NEUTRALITY OF A TWO-BAND SEMIMETAL WITH OVERLAP E₀

1. Model and conventions

Antimony is modelled by three equal electron pockets and six equal hole pockets, all parabolic and ellipsoidal. The crystal is undoped, so neutrality reads n = p, where n and p are the total electron and hole densities.

Energies E are measured from the conduction-band minimum. The valence-band maximum lies at E₀ > 0. The overlap and the masses do not depend on temperature. k is Boltzmann's constant, m₀ the free-electron mass, and each state has spin degeneracy 2.

Take one pocket with principal masses m₁, m₂, m₃. Filled to kinetic energy w, it is an ellipsoid in wavevector space with semi-axes √(2mᵢw)/ħ. Then ν such pockets hold the density

  N(w) = ν · 2/(2π)³ · (4π/3) · (2w)^(3/2) (m₁m₂m₃)^(1/2)/ħ³
     = (2mw)^(3/2)/(3π²ħ³),

  m = ν^(2/3) (m₁m₂m₃)^(1/3).

This m is the density-of-states mass of the whole band. It is called m_e for the electrons (ν = 3) and m_h for the holes (ν = 6). The density of states is g(w) = dN/dw = 3N/(2w).

At T = 0 the Fermi level lies E_e above the conduction-band minimum and E_h below the valence-band maximum, so E_e + E_h = E₀.

Result to be derived:

  E_e = E₀ m_h/(m_e + m_h),  E_h = E₀ m_e/(m_e + m_h),

  n(0) = (2m_r E₀)^(3/2)/(3π²ħ³),  m_r = m_e m_h/(m_e + m_h),

  n(T) = n(0) [1 + π²(kT)²/(8E_eE_h)] + o(T²).

The symbol o(T²) stands for terms that vanish faster than T² as T → 0.

2. First derivation: counting carriers at a common Fermi level

Step 1, T = 0. States below the Fermi level are full and states above it are empty. Hence

  n = (2m_e E_e)^(3/2)/(3π²ħ³),  p = (2m_h E_h)^(3/2)/(3π²ħ³).

Setting n = p gives m_e E_e = m_h E_h. With E_e + E_h = E₀ this yields the two Fermi energies above. Their common product is m_e E_e = m_r E₀, which gives n(0).

Step 2, one band at T > 0. Let f(E) = 1/(exp[(E − μ)/kT] + 1). Integration by parts turns the electron density into

  n = ∫₀^∞ g_e f dE = ∫₀^∞ N_e(E) (−∂f/∂E) dE.

The boundary terms vanish because N_e(0) = 0 and f falls exponentially at large E. The weight −∂f/∂E is even about μ. Over the whole energy axis it has area 1 and second moment π²(kT)²/3. Its part below E = 0 is of order exp(−μ/kT), smaller than any power of T. Expand N_e about μ to second order. The linear term drops out by symmetry, and N_e″ = 3N_e/(4μ²) for a 3/2 power. Therefore

  n = N_e(μ) [1 + π²(kT)²/(8μ²)] + o(T²).

Holes have occupation 1 − f. In terms of the hole energy w = E₀ − E this is a Fermi function with chemical potential E₀ − μ. The same formula then gives p, with N_h in place of N_e and E₀ − μ in place of μ.

Step 3, shift of the Fermi level. Write μ = E_e + δ, so that E₀ − μ = E_h − δ. At μ = E_e the difference n − p is of order T², and its slope in μ tends to a positive constant as T → 0. So δ is of order T². To that order

  n/n(0) = 1 + 3δ/(2E_e) + π²(kT)²/(8E_e²),
  p/n(0) = 1 − 3δ/(2E_h) + π²(kT)²/(8E_h²).

Step 4, elimination of δ. Both left sides equal n(T)/n(0). Multiply the first line by E_e and the second by E_h, then add. The terms in δ cancel:

  E₀ n(T)/n(0) = E₀ + (π²(kT)²/8)(1/E_e + 1/E_h).

Since 1/E_e + 1/E_h = E₀/(E_eE_h), division by E₀ gives the stated n(T).

Subtracting the two lines instead gives the shift

  δ = π²(kT)² (E_e − E_h)/(12E_eE_h).

The Fermi level moves away from the edge of the band with the larger Fermi energy and towards the edge of the other.

3. Second derivation: minimum of the free energy

Here n = p is built in from the start. The variable is the density n of electron–hole pairs, and no common Fermi level is introduced.

Step 1, energy at T = 0. The reference state has a full valence band and an empty conduction band. Moving one electron from the valence-band maximum to the conduction-band minimum changes the energy by −E₀. Kinetic energy comes on top. For i = e, h the highest occupied kinetic energy at density n is

  ε_i(n) = ħ²(3π²n)^(2/3)/(2m_i).

Adding particles one after another costs ∫₀ⁿ ε_i dn′ = (3/5) n ε_i. The energy per volume is

  U(n) = (3/5) n (ε_e + ε_h) − nE₀.

Its derivative is

  dU/dn = ε_e + ε_h − E₀ = ħ²(3π²n)^(2/3)/(2m_r) − E₀.

The reduced mass appears because the inverse masses add. The derivative rises with n, so its zero is the minimum, and this zero is n(0). There ε_e and ε_h sum to E₀ and stand in the ratio m_h : m_e, so they are the E_e and E_h stated above. The minimum lies (2/5) n(0)E₀ below the reference state.

Step 2, entropy of one band. A state with occupation f contributes k s, where

  s = −f ln f − (1 − f) ln(1 − f) = ln(1 + e^(−x)) + x/(e^x + 1)

and x is the energy from the band's own chemical potential, in units of kT. Exchanging f and 1 − f leaves s unchanged, so electrons and holes obey the same formula. The integral of s over all x is π²/3. As T → 0 at fixed n, the chemical potential of each band tends to ε_i. Hence

  S_i = (π²/3) k²T g_i(ε_i) + o(T) = π² n k²T/(2ε_i) + o(T).

Step 3, free energy of one band. From ∂F_i/∂T = −S_i at fixed n,

  F_i = (3/5) n ε_i − π² n (kT)²/(4ε_i) + o(T²).

The derivative with respect to n needs control of the remainder. A parabolic band at fixed n has two energy scales, ε_i and kT. So F_i = n ε_i φ(τ) with τ = kT/ε_i, and S_i = −nk φ′(τ). Since ε_i grows as n^(2/3),

  ∂F_i/∂n = ε_i [(5/3)φ − (2/3)τφ′].

Steps 2 and 3 supply φ = 3/5 − π²τ²/4 + o(τ²) and φ′ = −π²τ/2 + o(τ). The result is

  ∂F_i/∂n = ε_i − π²(kT)²/(12ε_i) + o(T²).

Step 4, minimum at T > 0. The total free energy is F = F_e + F_h − nE₀. Each ∂F_i/∂n is a chemical potential of an ideal Fermi gas and rises with n, so F has one minimum, where

  ε_e + ε_h = E₀ + (π²(kT)²/12)(1/ε_e + 1/ε_h) + o(T²).

The left side equals E₀ [n/n(0)]^(2/3). In the thermal term ε_e and ε_h may be replaced by E_e and E_h to this order. Then

  [n/n(0)]^(2/3) = 1 + π²(kT)²/(12E_eE_h) + o(T²).

Raising both sides to the power 3/2 multiplies the small term by 3/2 and turns 1/12 into 1/8. This is the stated n(T).

4. Numbers for the model

Assumed parameters: overlap E₀ = 200 meV; density-of-states mass of a single pocket (m₁m₂m₃)^(1/3) = 0.1 m₀ for electrons and 0.15 m₀ for holes. The values below belong to this model.

Band masses:
  m_e = 3^(2/3) × 0.1 m₀ = 0.208 m₀
  m_h = 6^(2/3) × 0.15 m₀ = 0.495 m₀
  m_r = 0.146 m₀

State at T = 0:
  E_e = 141 meV
  E_h = 59.2 meV
  n(0) = 2.28 × 10¹⁹ cm⁻³
  per electron pocket, n(0)/3 = 7.59 × 10¹⁸ cm⁻³
  per hole pocket, n(0)/6 = 3.80 × 10¹⁸ cm⁻³

The pocket numbers enter through the band masses. Single-pocket masses put in place of m_e and m_h would give E_e = 120 meV. At that Fermi level all pockets hold equal densities, so n/p = 3/6 and neutrality fails.

The closed form for n(T)/n(0) − 1 can be set against a numerical solution of n = p with the full Fermi integrals of both bands:

  T = 50 K: closed form 0.275 %, numerical 0.276 %
  T = 100 K: closed form 1.10 %, numerical 1.12 %

At 100 K, kT = 8.62 meV, which is below both Fermi energies. The relative gap between the two columns is smaller at the lower temperature. The predicted shift of the Fermi level at 50 K is δ = 0.150 meV, towards the valence-band maximum.

How far can the temperature rise before the closed form visibly departs from the full solution of n = p? The plot shows n(T)/n(0) − 1 from both against T, with the overlap fixed at 200 meV and the single-pocket masses at 0.1 m₀ for electrons and 0.15 m₀ for holes. The curves nearly coincide at the cold end, and on warming the numerical one rises increasingly above the closed form, which thus underestimates the carrier density.

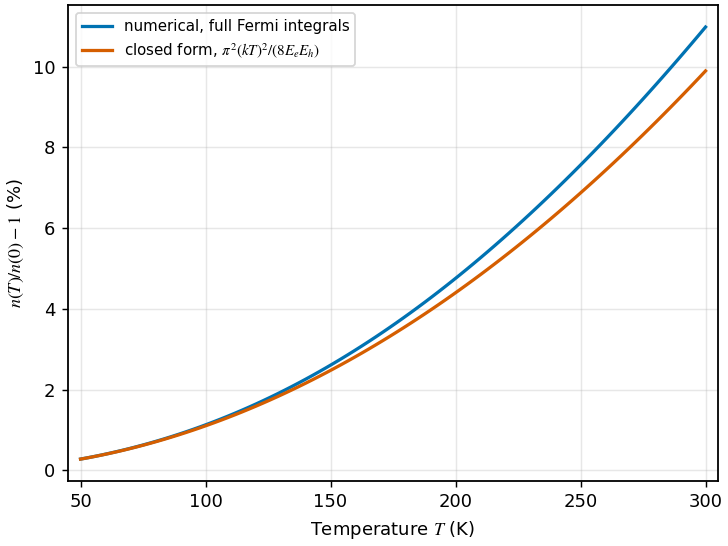

5. What each route assumes

Both routes assume:
– independent carriers in two parabolic bands, with no other band contributing;
– no net charge from dopants or defects;
– overlap and masses independent of T and of n;
– kT small against both E_e and E_h for the thermal term.

The first route also assumes:
– one chemical potential shared by both bands, with Fermi occupation in each;
– a counting function N that is smooth around the Fermi level.

It does not use the energy or entropy of the gas. Parabolicity enters through the 3/2 power of N. For other smooth bands, let g_e and g_h be the densities of states at the T = 0 Fermi level, and let primes denote derivatives with respect to each carrier's own kinetic energy. The two lines of Step 3 become

  n(T) = n(0) + g_eδ + π²(kT)²g_e′/6,
  n(T) = n(0) − g_hδ + π²(kT)²g_h′/6.

Weighting them with g_h and g_e and adding gives

  n(T) = n(0) + (π²(kT)²/6) (g_h g_e′ + g_e g_h′)/(g_e + g_h) + o(T²).

The second route also assumes:
– equilibrium at fixed temperature and volume, with electron–hole pairs free to form and recombine until F is least;
– the entropy of independent fermions in each band.

It does not presuppose a shared chemical potential. The condition ∂F_e/∂n + ∂F_h/∂n = E₀ says that the electron level, measured up from the conduction-band minimum, and the hole level, measured down from the valence-band maximum, meet at one energy. The common Fermi level of the first route is thus a consequence of the second. Parabolicity enters through ε_i ∝ n^(2/3) and through the scaling form of F_i.